\section*{Smallest model for NO frozen out of a cooling nitrogen--oxygen torch?}

\textbf{Question.} I am modelling the hot stage of an exhaust-gas abatement unit as a microwave torch in nitrogen and oxygen. The by-product I want to predict is NO. Its fraction $y$ relaxes linearly towards an equilibrium value $y_{\rm eq}\propto e^{-H/RT}$ at a rate $\nu\propto e^{-E/RT}$, while the gas cools at a rate $q=-dT/dt$. I was given this formula for the NO that survives:
\begin{equation}
y_\infty \simeq y_{\rm eq}(T_1)\,\Gamma\!\left(1+\frac{H}{E}\right),
\qquad \frac{\nu(T_1)\,R\,T_1^2}{E\,q}=1 ,
\label{claim}
\end{equation}
valid for $E\gg RT_1$ at fixed $H/E$. I can see that something must freeze near $T_1$, but not why a gamma function appears. Is there a model small enough to solve by hand in which the formula comes out exactly, and how does it compare with cooling at constant $q$?

\bigskip
\textbf{Answer.} Two states are enough, provided that the reciprocal temperature, rather than the temperature, changes linearly in time. The relaxation rate and the equilibrium fraction are then both pure exponentials in time, one is a power of the other, and the gamma function is the integral of that power against $e^{-s}$. Constant $q$ gives the same leading term, plus a correction of relative order $RT_1/E$.

\subsection*{The two-state model}

Take equal numbers of N and O atoms and group them into N--O pairs. A pair is either in state 0 (its atoms are in N$_2$ and O$_2$) or in state 1 (they form NO). With these three molecules alone, $n$ pairs make $n$ molecules whatever the conversion, so the fraction $y$ of pairs in state 1 is also the mole fraction of NO. Let the transition rates be
\begin{equation}
k_{0\to1}=\nu\,y_{\rm eq},\qquad k_{1\to0}=\nu\,(1-y_{\rm eq}),
\end{equation}
with
\begin{equation}
\nu=A\,e^{-E/RT},\qquad y_{\rm eq}=B\,e^{-H/RT}\le 1 .
\end{equation}
The balance of gain and loss is
\begin{equation}
\frac{dy}{dt}=k_{0\to1}(1-y)-k_{1\to0}\,y=-\nu\,(y-y_{\rm eq}),
\label{relax}
\end{equation}
which is the linear relaxation law. The linearity and the two exponentials are premises of the model. The gas starts in equilibrium at $T_0$ and cools along
\begin{equation}
\frac1T=\frac1{T_0}+b\,t ,\qquad\text{so that}\qquad q(T)=-\frac{dT}{dt}=b\,T^2 .
\label{path}
\end{equation}

\subsection*{Use the remaining relaxation as the clock}

Define
\begin{equation}
s(t)=\int_t^\infty \nu\,dt' ,\qquad \frac{ds}{dt}=-\nu .
\end{equation}
This dimensionless number is the amount of relaxation still to come. It falls from $s_0$ at the start to 0 at the end. Multiplying \eqref{relax} by $e^{-s}$ gives $d(y\,e^{-s})/dt=\nu\,y_{\rm eq}\,e^{-s}$, and integrating over the whole cooling gives
\begin{equation}
y_\infty=y_{\rm eq}(T_0)\,e^{-s_0}+\int_0^{s_0}y_{\rm eq}\,e^{-s}\,ds .
\label{memory}
\end{equation}
This step did not use the cooling path, so \eqref{memory} also serves for constant $q$ below. It says that the final gas is a weighted average of past equilibria, with weight $e^{-s}$.

On the path \eqref{path}, $\nu$ decays in time as $e^{-Ebt/R}$. Hence
\begin{equation}
s=\frac{R\,\nu}{E\,b}=\frac{\nu\,R\,T^2}{E\,q(T)} .
\end{equation}
The condition that defines $T_1$ in \eqref{claim} is therefore $s=1$: one unit of relaxation is left. Relative to that point,
\begin{equation}
s=\exp\!\left[\frac ER\left(\frac1{T_1}-\frac1T\right)\right],\qquad
y_{\rm eq}=y_{\rm eq}(T_1)\,s^{a},\qquad a=\frac HE .
\label{power}
\end{equation}
Put this into \eqref{memory}:
\begin{equation}
\frac{y_\infty}{y_{\rm eq}(T_1)}=s_0^{a}e^{-s_0}+\int_0^{s_0}s^{a}e^{-s}\,ds .
\end{equation}
Integration by parts turns the integral into $-s_0^a e^{-s_0}+a\int_0^{s_0}s^{a-1}e^{-s}ds$. The boundary term cancels the memory of the start, which leaves
\begin{equation}
y_\infty=y_{\rm eq}(T_1)\;a\,\gamma(a,s_0),\qquad
\gamma(a,s_0)=\int_0^{s_0}s^{a-1}e^{-s}\,ds .
\label{exact}
\end{equation}
This is the closed-form solution for any finite start and any $a>0$.

\subsection*{Where the complete gamma function comes from}

As $s_0\to\infty$, $a\,\gamma(a,s_0)\to a\,\Gamma(a)=\Gamma(1+a)$, which is \eqref{claim}. The part missing at finite $s_0$ is bounded for $0<a\le1$ by
\begin{equation}
\Gamma(1+a)-a\,\gamma(a,s_0)=a\int_{s_0}^\infty s^{a-1}e^{-s}ds\;\le\; a\,s_0^{a-1}e^{-s_0} .
\end{equation}
By \eqref{power}, $s_0$ is itself exponential in $E/RT_1$ when $T_0/T_1>1$ is fixed. The missing part is thus an exponential of an exponential. This is where $E\gg RT_1$ enters the small model.

A case to check by hand is $a=1$. The solution at every stage of the cooling is
\begin{equation}
\frac{y}{y_{\rm eq}(T_1)}=1+s-e^{\,s-s_0},
\end{equation}
which starts at $s_0$, as equilibrium requires, and ends at $1-e^{-s_0}$. Its limit is $1=\Gamma(2)$.

\subsection*{Numbers}

All parameters here are assumed values of a model torch: $E=450$ kJ/mol, $H=90$ kJ/mol, $B=2$, and a relaxation rate $\nu=1500$ s$^{-1}$ at $3000$ K, which fixes $A$. The cooling rate at $T_1$ is set to $q=50000$ K/s. With $x_1=E/RT_1$, the condition in \eqref{claim} reads $x_1^2e^{x_1}=AE/(Rq)$. Its solution uses the Lambert function $W$, defined by $We^W=z$:
\begin{equation}
x_1=2\,W\!\left(\frac12\sqrt{\frac{AE}{Rq}}\right)=19.5,\qquad T_1=\frac{E}{R\,x_1}=2776\ \text{K}.
\end{equation}
The small model then has $b=q/T_1^2$. At $T_1$ the equilibrium fraction is $4.054$ \%, and $\Gamma(1+a)=0.9182$ for $a=0.20$. Formula \eqref{claim} therefore gives $3.722$ \% NO. The closed form \eqref{exact} gives, for three starting temperatures:

\begin{center}
\begin{tabular}{cccc}
$T_0$ (K) & $s_0$ & $y_\infty$ from \eqref{exact} (\%) & ratio to \eqref{claim}\\
\hline
$2900$ & $2.29$ & $3.689$ & $0.9911$\\
$3000$ & $4.27$ & $3.719$ & $0.9992$\\
$3200$ & $13.2$ & $3.722$ & $1.000$
\end{tabular}
\end{center}

The ratio rises towards 1 as the start gets hotter. For the hottest start the two values agree within one part in a million.

The NO fraction $y$ in the small model is plotted against temperature, together with $y_{\rm eq}$, for a start at $T_0=3200$ K with $E=450$ kJ/mol, $H=90$ kJ/mol, $B=2$, $\nu=1500$ s$^{-1}$ at $3000$ K and $q(T_1)=50000$ K/s. Cooling runs from right to left: $y$ first stays close to equilibrium, is already visibly above it at $T_1$, and then levels off at the value given by \eqref{claim} while $y_{\rm eq}$ keeps falling.

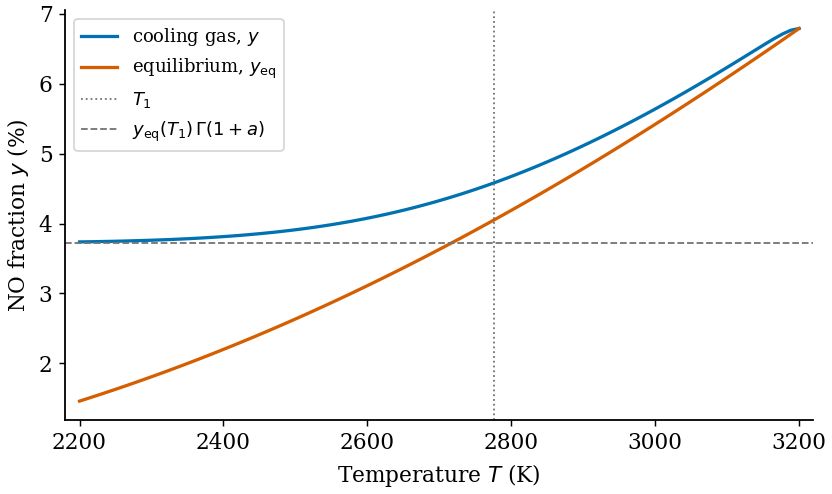

\subsection*{Constant cooling rate}

Now keep $q$ itself constant, with the same value and hence the same $T_1$. The two paths have the same slope at $T_1$ and differ in curvature. Let $x=E/RT$. The remaining relaxation down to $T=0$ is
\begin{equation}
s=\frac1q\int_0^T\nu\,dT'=x_1^2e^{x_1}\int_x^\infty\frac{e^{-\xi}}{\xi^2}\,d\xi
=\frac{x_1^2}{x^2}\,e^{x_1-x}\left(1-\frac2x+\dots\right),
\label{slin}
\end{equation}
where the last form follows from integration by parts. Set $v=x-x_1$ and take the logarithm to first order in $1/x_1$:
\begin{equation}
\ln s=-v-\frac{2(1+v)}{x_1}+\dots\quad\Longrightarrow\quad
-v=\ln s+\frac{2(1-\ln s)}{x_1}+\dots
\end{equation}
Since $y_{\rm eq}=y_{\rm eq}(T_1)\,e^{-av}$, the pure power law \eqref{power} acquires a slowly varying factor:
\begin{equation}
y_{\rm eq}=y_{\rm eq}(T_1)\,s^a\left[1+\frac{2a}{x_1}(1-\ln s)+\dots\right].
\end{equation}
Insert this into \eqref{memory}, with $T_0/T_1>1$ fixed so that $s_0\to\infty$ as $x_1\to\infty$. The logarithm integrates to $\int_0^\infty s^a\ln s\,e^{-s}ds=\Gamma(1+a)\,\psi(1+a)$, where $\psi$ is the derivative of $\ln\Gamma$. The result is
\begin{equation}
y_\infty=y_{\rm eq}(T_1)\,\Gamma(1+a)\left[1+\frac{2a}{x_1}\bigl(1-\psi(1+a)\bigr)+O(x_1^{-2})\right].
\label{corr}
\end{equation}
At fixed $a=H/E$ the bracket tends to 1 as $E/RT_1\to\infty$, and this proves \eqref{claim} for constant $q$.

For the model torch started at $3200$ K, numerical integration of \eqref{memory} with the unexpanded $s$ of \eqref{slin} gives $3.805$ \% NO. This lies $2.2$ \% (relative) above \eqref{claim}. The first-order term in \eqref{corr} predicts $2.6$ \%. The excess comes from the curvature of the cooling path, since the reciprocal path with the same $T_1$, $q(T_1)$ and $T_0$ reproduces \eqref{claim} within one part in a million.

\subsection*{What the gamma factor means}

The frozen gas has the composition of an equilibrium at a temperature $T_{\rm f}$ given by $y_{\rm eq}(T_{\rm f})=y_{\rm eq}(T_1)\,\Gamma(1+a)$, that is,
\begin{equation}
\frac1{T_{\rm f}}=\frac1{T_1}-\frac RH\,\ln\Gamma(1+a).
\end{equation}
For $0<a<1$ the gamma factor is below 1, so $T_{\rm f}<T_1$. Here $T_{\rm f}=2717$ K.

The small model also shows how the by-product depends on quenching. Setting $s=1$ gives $e^{-E/RT_1}=Eb/(RA)$, so for $s_0\to\infty$
\begin{equation}
y_\infty=B\left(\frac{E\,b}{R\,A}\right)^{H/E}\Gamma\!\left(1+\frac HE\right).
\end{equation}
Doubling $b$ multiplies the frozen NO by $2^{H/E}$, which is $1.15$ for the assumed energies. In this model, faster quenching from a hot equilibrium leaves more NO for the exhaust treatment to remove, and the exponent $H/E$ sets how much more.